# Melting temperature of an amorphous solid from free-energy crossing

## 1. Premises and conventions

Three phases of one substance are compared: crystal (c), amorphous solid (a) and liquid (l). All extensive quantities are molar.

- **P1. Surroundings.** The pressure $p$ is fixed and hydrostatic. Interfaces are planar, and their energies do not enter the molar free energies.
- **P2. Amorphous state.** The amorphous solid has a fixed degree of structural relaxation. During the process it neither relaxes further nor crystallises directly. It is treated as a metastable phase with definite enthalpy $H_a(T)$ and entropy $S_a(T)$; any configurational entropy is part of $S_a$.
- **P3. Exchange.** Atoms can pass between amorphous solid and liquid at their interface, and the amorphous solid involved is in the state named in P2.
- **P4. Constant differences.** The enthalpy and entropy differences between the phases do not depend on $T$ in an interval that contains both melting temperatures.

A difference is written with the first index minus the second:

$$\Delta X_{ac}=X_a-X_c,\qquad \Delta X_{lc}=X_l-X_c .$$

The crystal melts at $T_m$ and absorbs the molar latent heat $L=\Delta H_{lc}>0$. The amorphous solid has the excess enthalpy $\Delta H_{ac}$ and the excess entropy $\Delta S_{ac}$ over the crystal. Two inequalities are assumed:

$$L>\Delta H_{ac},\qquad \frac{L}{T_m}>\Delta S_{ac}. \tag{1}$$

They state that the liquid has a higher enthalpy and a higher entropy than the amorphous solid.

**Definition.** The melting temperature $T_{al}$ of the amorphous solid is the temperature at which $G_a=G_l$, with $G=H-TS$.

**Reason for the definition.** At fixed $T$ and $p$, the passage of $\mathrm dn$ moles from a to l changes the total Gibbs free energy by

$$\mathrm dG_{\rm tot}=(G_l-G_a)\,\mathrm dn .$$

The change vanishes at $G_a=G_l$. Melting lowers the total free energy where $G_l<G_a$ and raises it where $G_l>G_a$.

## 2. What constant differences imply

At fixed pressure each phase obeys

$$\frac{\mathrm dH}{\mathrm dT}=C_p,\qquad \frac{\mathrm dS}{\mathrm dT}=\frac{C_p}{T}.$$

For the amorphous solid these relations hold at the fixed structure of P2. Subtraction gives, for any pair of phases,

$$\frac{\mathrm d\,\Delta H}{\mathrm dT}=\Delta C_p,\qquad \frac{\mathrm d\,\Delta S}{\mathrm dT}=\frac{\Delta C_p}{T}.$$

Both derivatives vanish if $\Delta C_p=0$, and either one requires it. P4 therefore means equal heat capacities of the three phases in the interval. Each free-energy difference is then a straight line in $T$:

$$\Delta G(T)=\Delta H-T\,\Delta S .$$

## 3. Two lines measured from the crystal

**Liquid.** Crystal and liquid are in equilibrium at $T_m$, so

$$0=\Delta G_{lc}(T_m)=L-T_m\,\Delta S_{lc}
\quad\Longrightarrow\quad \Delta S_{lc}=\frac{L}{T_m}.$$

With this entropy,

$$\Delta G_{lc}(T)=L\left(1-\frac{T}{T_m}\right). \tag{2}$$

The same line follows from $\mathrm d\,\Delta G/\mathrm dT=-\Delta S$, integrated from $T$ up to $T_m$, where $\Delta G_{lc}$ is zero:

$$\Delta G_{lc}(T)=\int_T^{T_m}\frac{L}{T_m}\,\mathrm dT'=\frac{L}{T_m}(T_m-T).$$

**Amorphous solid.** By definition of the excess quantities,

$$\Delta G_{ac}(T)=\Delta H_{ac}-T\,\Delta S_{ac}. \tag{3}$$

The crystal is the common reference. Its own free energy cancels when (3) is subtracted from (2).

## 4. The crossing

Subtraction gives

$$G_l-G_a=(L-\Delta H_{ac})-T\left(\frac{L}{T_m}-\Delta S_{ac}\right). \tag{4}$$

The bracket multiplying $T$ is positive by (1), so the line has one zero:

$$\boxed{\,T_{al}=\frac{L-\Delta H_{ac}}{L/T_m-\Delta S_{ac}}\,} \tag{5}$$

The numerator is positive by (1), hence $T_{al}>0$. For the result to be consistent with P4, $T_{al}$ must lie in the interval assumed there.

**Direction of the transition.** Equation (4) can be rewritten with (5) as

$$G_l-G_a=\left(\frac{L}{T_m}-\Delta S_{ac}\right)(T_{al}-T). \tag{6}$$

Below $T_{al}$ the amorphous solid has the lower free energy of the two; above $T_{al}$ the liquid has. Heating through $T_{al}$ thus favours melting.

**Latent heat.** Melting one mole of amorphous solid absorbs

$$L_a=H_l-H_a=L-\Delta H_{ac}.$$

The entropy gained is $\Delta S_{la}=L/T_m-\Delta S_{ac}$. Equation (5) therefore reads $T_{al}=L_a/\Delta S_{la}$, the same form as $T_m=L/\Delta S_{lc}$ for the crystal.

## 5. Position relative to the crystal melting point

Subtract (5) from $T_m$ over a common denominator:

$$T_m-T_{al}
=\frac{(L-T_m\Delta S_{ac})-(L-\Delta H_{ac})}{L/T_m-\Delta S_{ac}}
=\frac{\Delta H_{ac}-T_m\Delta S_{ac}}{L/T_m-\Delta S_{ac}}. \tag{7}$$

The numerator is $\Delta G_{ac}(T_m)$. Since the denominator is positive,

$$T_{al}<T_m\quad\Longleftrightarrow\quad \Delta G_{ac}(T_m)>0 .$$

The amorphous solid melts below the crystal precisely when its free energy at $T_m$ exceeds that of the crystal.

**Height of the crossing.** Insert (7) into (2):

$$\Delta G_{lc}(T_{al})=\Delta G_{ac}(T_{al})
=\frac{L\,(\Delta H_{ac}-T_m\Delta S_{ac})}{L-T_m\Delta S_{ac}}. \tag{8}$$

If $T_{al}<T_m$, this height is positive. Amorphous solid and liquid then have equal free energies, and both lie above the crystal. The crossing is an equilibrium between two metastable phases.

## 6. Zero excess entropy

Set $\Delta S_{ac}=0$ and take $0<\Delta H_{ac}<L$. Equation (5) becomes

$$T_{al}^{(0)}=T_m\left(1-\frac{\Delta H_{ac}}{L}\right), \tag{9}$$

and the depression is

$$T_m-T_{al}^{(0)}=T_m\,\frac{\Delta H_{ac}}{L}. \tag{10}$$

The amorphous line (3) is now horizontal at height $\Delta H_{ac}$. The liquid line (2) falls with slope $-L/T_m$ and meets this level at $T_{al}^{(0)}$.

**Effect of a positive excess entropy.** Keep $L$, $T_m$ and $\Delta H_{ac}$ fixed and differentiate (5):

$$\frac{\partial T_{al}}{\partial \Delta S_{ac}}
=\frac{L-\Delta H_{ac}}{(L/T_m-\Delta S_{ac})^2}>0. \tag{11}$$

A larger excess entropy raises $T_{al}$. At $\Delta S_{ac}=\Delta H_{ac}/T_m$ the numerator of (7) vanishes and $T_{al}=T_m$. Consequently,

$$0\le\Delta S_{ac}<\frac{\Delta H_{ac}}{T_m}
\quad\Longrightarrow\quad
T_{al}^{(0)}\le T_{al}<T_m. \tag{12}$$

Within the premises, the zero-entropy estimate is the lower bound of $T_{al}$ for non-negative excess entropy.

## 7. First correction for a liquid heat-capacity difference

P4 is now relaxed in one respect. Let $C_l-C_c=\Delta C$ be constant, keep $C_a=C_c$ and $\Delta S_{ac}=0$, and let $L$ denote the latent heat at $T_m$. Integration from $T_m$ to $T$ gives

$$\Delta H_{lc}(T)=L-\Delta C\,(T_m-T),\qquad
\Delta S_{lc}(T)=\frac{L}{T_m}+\Delta C\ln\frac{T}{T_m}.$$

Hence

$$\Delta G_{lc}(T)=L\left(1-\frac{T}{T_m}\right)
-\Delta C\left[T_m-T+T\ln\frac{T}{T_m}\right]. \tag{13}$$

Define $x=T/T_m$, $\eta=\Delta H_{ac}/L$ and $\kappa=\Delta C\,T_m/L$. Division of $\Delta G_{lc}=\Delta H_{ac}$ by $L$ gives

$$1-x-\kappa f(x)=\eta,\qquad f(x)=1-x+x\ln x .$$

At $\kappa=0$ the solution is $x_0=1-\eta$, in agreement with (9). Put $x=x_0+\kappa x_1$ and collect the terms linear in $\kappa$: $-x_1-f(x_0)=0$. Therefore, to first order in $\Delta C$,

$$T_{al}-T_{al}^{(0)}=-\frac{\Delta C\,T_m^2}{L}
\left[\eta+(1-\eta)\ln(1-\eta)\right]. \tag{14}$$

The square bracket is $f(1-\eta)$. It is positive for $0<\eta<1$, because $f(1)=0$ and $f'(x)=\ln x<0$ for $0<x<1$. A liquid with the larger heat capacity thus lowers the crossing at this order. The remaining sections return to P4.

## 8. Consequence for pulsed-laser melting

Take $\Delta S_{ac}=0$ and let the pulse bring an amorphous layer to a temperature in the window

$$T_{al}^{(0)}<T<T_m .$$

Equation (6) gives $G_l<G_a$, and (2) gives $G_c<G_l$. Both steps of the path

$$\text{amorphous solid}\;\to\;\text{liquid}\;\to\;\text{crystal}$$

lower the free energy. The liquid formed in the first step is undercooled with respect to the crystal by $T_m-T$.

Heat balance per mole at fixed temperature:

1. Melting absorbs $L-\Delta H_{ac}$.
2. Crystallisation of the liquid releases $L$.
3. The net release is $L-(L-\Delta H_{ac})=\Delta H_{ac}$.

The complete path is exothermic although its first step absorbs heat. The undercooling is largest at the lower edge of the window, where it tends to the depression (10).

## 9. Numerical illustration: a model of amorphous silicon

The model layer has these assumed parameters:

- crystal melting temperature $T_m=$ 1700 K;
- latent heat of the crystal $L=$ 50 kJ/mol;
- excess enthalpy $\Delta H_{ac}=$ 12 kJ/mol;
- excess entropy $\Delta S_{ac}=0$.

The temperatures below are results of this model.

**Crossing.** Equation (9) gives

$$T_{al}^{(0)}=T_m\left(1-\frac{\Delta H_{ac}}{L}\right)=1292\ \text{K}.$$

The depression below the crystal melting temperature is 408 K. Melting the amorphous solid absorbs 38 kJ/mol.

**Check on both sides.** The free energies relative to the crystal follow from (2) and (3):

| $T$ (K) | $\Delta G_{ac}$ (kJ/mol) | $\Delta G_{lc}$ (kJ/mol) | Lower of the two |
|---|---|---|---|
| 1200 | 12 | 14.7 | amorphous solid |
| 1292 | 12 | 12 | equal |
| 1400 | 12 | 8.82 | liquid |

The order changes at the computed crossing, as (6) requires.

The temperature $T$ is varied in the plot of the molar free energies relative to the crystal, with $T_m=$ 1700 K, $L=$ 50 kJ/mol, $\Delta H_{ac}=$ 12 kJ/mol and $\Delta S_{ac}=0$ held fixed. The falling liquid line meets the amorphous level at 1292 K and reaches the crystal level only at $T_m$. Between these two crossings the liquid lies below the amorphous solid but above the crystal.

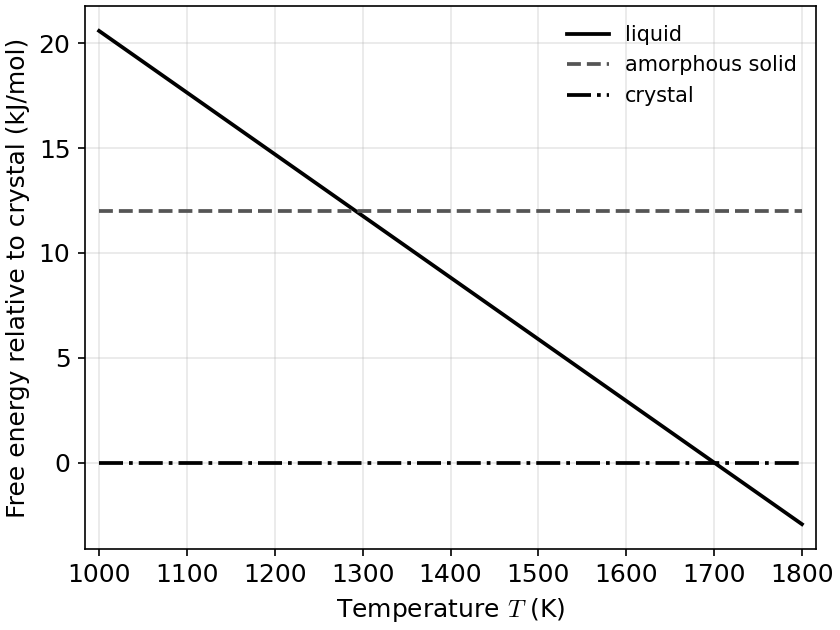

**Sensitivity.** By (9), an assumed increase of $\Delta H_{ac}$ by 1 kJ/mol, at fixed $L$ and $T_m$, lowers the crossing by

$$T_m\,\frac{\delta(\Delta H_{ac})}{L}=34\ \text{K}.$$

With the same enthalpies and an excess entropy in the range of (12), the model's melting temperature lies between 1292 K and 1700 K, the upper end excluded.